# Emitted and local temperatures at an interface: comments on the Landauer formula

The comments concern one statement. Let grey carriers cross a plane between solids 1 and 2 with transmission fractions $t_{12}$ and $t_{21}$. If $G_L$ is the conductance per area referred to the temperatures of the arriving carriers, the conductance referred to the local energy-equivalent temperatures is

$$G=\frac{G_L}{1-\tfrac12(t_{12}+t_{21})}.$$

**Comment 1: what is assumed.** The heat flux $q$ is positive from side 1 to side 2, and $\mu$ is the cosine of a carrier's direction with that axis. The premises are:

- Each side $i$ has one volumetric heat capacity $C_i$ and one carrier speed $v_i$. Write $Z_i=C_iv_i$.
- Temperatures are measured from a common reference and are small enough departures for energy to be linear in them, with $C_i$, $v_i$ and the transmissions constant.
- Carriers arriving from side $i$ fill their hemisphere of directions evenly, at the emitted temperature $T_{ei}$.
- A fraction $t_{12}$ of the energy flux arriving from side 1 is transmitted, and $t_{21}$ of that arriving from side 2. The rest is reflected, and the plane stores no energy.
- Carriers leaving the plane also fill their hemisphere evenly on each side.

**Comment 2: why a quarter in the flux and a half in the energy.** At temperature $T$ the energy density per solid angle is $C_iT/4\pi$. One hemisphere therefore holds the energy density

$$2\pi\int_0^1\frac{C_iT}{4\pi}\,d\mu=\frac{C_iT}{2},$$

and carries the flux

$$2\pi\int_0^1\frac{C_iT}{4\pi}\,v_i\mu\,d\mu=\frac{Z_iT}{4}.$$

**Comment 3: how the two transmissions are tied.** The net flux is

$$q=\frac{t_{12}Z_1T_{e1}}{4}-\frac{t_{21}Z_2T_{e2}}{4}.$$

By the second law it vanishes when $T_{e1}=T_{e2}$. Hence $t_{12}Z_1=t_{21}Z_2$, and

$$q=G_L(T_{e1}-T_{e2}),\qquad G_L=\frac{t_{12}Z_1}{4}=\frac{t_{21}Z_2}{4}.$$

**Comment 4: the carriers that $G_L$ leaves out.** A thermometer that responds to energy density at the plane counts departing carriers as well as arriving ones. On side 1 the departing flux consists of reflected and transmitted parts. If $T_{o1}$ is its equivalent temperature, then

$$\frac{Z_1T_{o1}}{4}=\frac{(1-t_{12})Z_1T_{e1}}{4}+\frac{t_{21}Z_2T_{e2}}{4}.$$

Replacing $t_{21}Z_2$ by $t_{12}Z_1$ gives

$$T_{o1}=(1-t_{12})T_{e1}+t_{12}T_{e2}.$$

The same balance on side 2 gives

$$T_{o2}=(1-t_{21})T_{e2}+t_{21}T_{e1}.$$

**Comment 5: the local temperatures.** Define $T_i$ as the energy density beside the plane divided by $C_i$. Each hemisphere contributes half, by Comment 2, so $T_i=(T_{ei}+T_{oi})/2$. Therefore

$$T_1=T_{e1}-\frac{t_{12}}{2}(T_{e1}-T_{e2}),\qquad
T_2=T_{e2}+\frac{t_{21}}{2}(T_{e1}-T_{e2}).$$

Subtraction gives

$$T_1-T_2=\left[1-\frac{t_{12}+t_{21}}{2}\right](T_{e1}-T_{e2}).$$

The flux $q$ is the same physical quantity in both descriptions. Dividing it by $T_1-T_2$ gives the stated $G$ whenever the bracket is nonzero.

**Comment 6: the form that survives perfect transmission.** When the bracket vanishes, use the resistance $R=(T_1-T_2)/q$. Since $t_{12}/G_L=4/Z_1$ and $t_{21}/G_L=4/Z_2$,

$$R=\frac{1}{G_L}-\frac{2}{Z_1}-\frac{2}{Z_2}.$$

Both transmissions are at most 1, so $R\ge0$. For nonzero $G_L$, $R=0$ requires $t_{12}=t_{21}=1$, and the balance of Comment 3 then requires $Z_1=Z_2$. A fictitious plane inside one solid meets these conditions: $1/G_L=4/Z$, the two subtracted terms add to $4/Z$, and nothing remains.

**Comment 7: where the factor 2 comes from.** In the diffuse mismatch model a carrier forgets its side of origin at the plane. The probability $p$ of leaving into side 2 is then common to all arrivals, so $t_{12}=p$ and $t_{21}=1-p$. Their sum is 1, and

$$G=\frac{G_L}{1-\tfrac12}=2G_L.$$

The balance $pZ_1=(1-p)Z_2$ fixes $p=Z_2/(Z_1+Z_2)$, which gives

$$G_L=\frac{Z_1Z_2}{4(Z_1+Z_2)},\qquad R=\frac{2}{Z_1}+\frac{2}{Z_2}.$$

For equal solids $p=\tfrac12$ and $R=4/Z$, not zero. The model's plane sends half the arrivals back, so it is a scatterer and not a fictitious plane.

**Comment 8: where greyness enters the factor 2.** Let there be two frequency bands, $a$ and $b$, with no exchange between them at the plane. Band $a$ holds the share $w_i$ of the heat capacity of side $i$. Let the diffuse model hold in each band, with transmissions $p_a$ and $p_b$ from 1 to 2, and let both bands arrive at the same $T_{ei}$. Energy densities add, so $t_{12}$ and $t_{21}$ in Comment 5 become averages weighted by heat capacity. Their sum is

$$w_1p_a+(1-w_1)p_b+w_2(1-p_a)+(1-w_2)(1-p_b)=1+(w_1-w_2)(p_a-p_b).$$

With $G_L$ now the sum over both bands,

$$\frac{G}{G_L}=\frac{2}{1-(w_1-w_2)(p_a-p_b)}.$$

The ratio is 2 if the shares agree or the transmissions agree. One grey band satisfies this condition.

**Comment 9: a plane inside a solid that conducts.** A temperature gradient makes the arriving carriers uneven in direction, so the fictitious plane needs its own check. Take the steady grey Boltzmann equation with relaxation time $\tau$ and mean free path $\lambda=v\tau$. Let $\theta$ be the temperature equivalent of the carriers moving along $\mu$:

$$v\mu\frac{\partial\theta}{\partial z}=\frac{T-\theta}{\tau}.$$

For a uniform gradient $dT/dz=-g$ it is solved by $\theta=T+\lambda g\mu$, because both sides then equal $-v\mu g$. The flux is

$$q=\frac{Z}{2}\int_{-1}^{1}\mu\,\theta\,d\mu=\frac{Z\lambda}{3}g,$$

so the thermal conductivity is $k=Z\lambda/3$.

Now define the emitted temperatures by the arriving fluxes, as $4/Z$ times each flux:

$$T_{e1}=2\int_0^1\mu\,\theta\,d\mu=T+\frac{2\lambda g}{3},\qquad
T_{e2}=-2\int_{-1}^0\mu\,\theta\,d\mu=T-\frac{2\lambda g}{3}.$$

With $G_L=Z/4$, their difference $4\lambda g/3$ returns $q=Z\lambda g/3$, as it must. Defining them by the energy of each hemisphere would give the difference $\lambda g$ and only $\tfrac34$ of the flux.

The local temperature is the average over all directions,

$$\frac12\int_{-1}^{1}\theta\,d\mu=T.$$

The same distribution exists immediately on both sides of the fictitious plane. Hence $T_1=T_2=T$ and $R=0$, even though $T_{e1}\ne T_{e2}$.

**Comment 10: numbers for a plane inside silicon.** Take a grey model with an assumed heat capacity $C=$ 1.6 × 10⁶ J/(m³ K) and an assumed carrier speed $v=$ 6000 m/s. Its conductivity is set to the compiled value for silicon, 130 W/(m K) (Ioffe Institute, temperature not stated). A hot spot drives 10⁹ W/m² through the plane.

With $t_{12}=t_{21}=1$, the emitted-temperature conductance is $G_L=Cv/4=$ 2.40 × 10⁹ W/(m² K). The emitted temperatures differ by

$$T_{e1}-T_{e2}=\frac{q}{G_L},$$

which is 0.417 K. Read as an interface resistance, this difference would amount to 4.17 × 10⁻¹⁰ m² K/W.

The mean free path of the model is $\lambda=3k/(Cv)=$ 40.6 nm. The supposed resistance equals that of a silicon layer of thickness $k/G_L=4\lambda/3=$ 54.2 nm, although no layer has been inserted.

The correction removes it:

$$T_1-T_2=\left[1-\frac{1+1}{2}\right](T_{e1}-T_{e2})=0.$$

For contrast, put a diffuse mismatch plane between two halves of the same model solid, with evenly distributed arrivals as in Comment 1:

| Plane | $1/G_L$ in m² K/W | Local $R$ in m² K/W |
|---|---|---|
| fictitious, $t_{12}=t_{21}=1$ | 4.17 × 10⁻¹⁰ | 0 |
| diffuse, $t_{12}=t_{21}=\tfrac12$ | 8.33 × 10⁻¹⁰ | 4.17 × 10⁻¹⁰ |

The nonzero values and the path length belong to the grey model, since they rest on its assumed $C$ and $v$. The zero does not depend on those parameters: it follows from $t_{12}=t_{21}=1$ and the use of local temperatures on both sides.

The emitted difference $T_{e1}-T_{e2}$ is compared with the local difference $T_1-T_2$ for a plane between two halves of the model solid, as the common transmission $t=t_{12}=t_{21}$ varies with $C=$ 1.6 × 10⁶ J/(m³ K), $v=$ 6000 m/s and $q=$ 10⁹ W/m² held fixed. Both fall as $t$ rises, and the local difference stays below the emitted one by the same 0.417 K throughout. At $t=1$ that offset is all that remains of the emitted difference, and the local difference is zero.

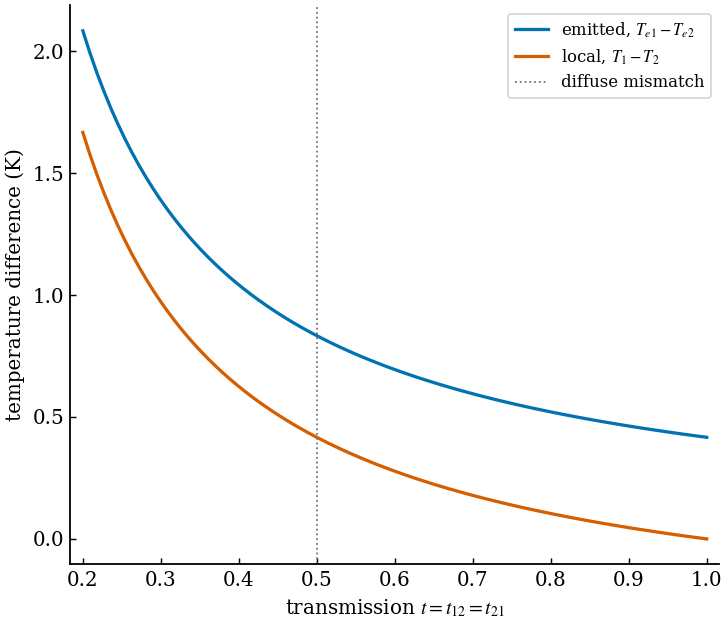

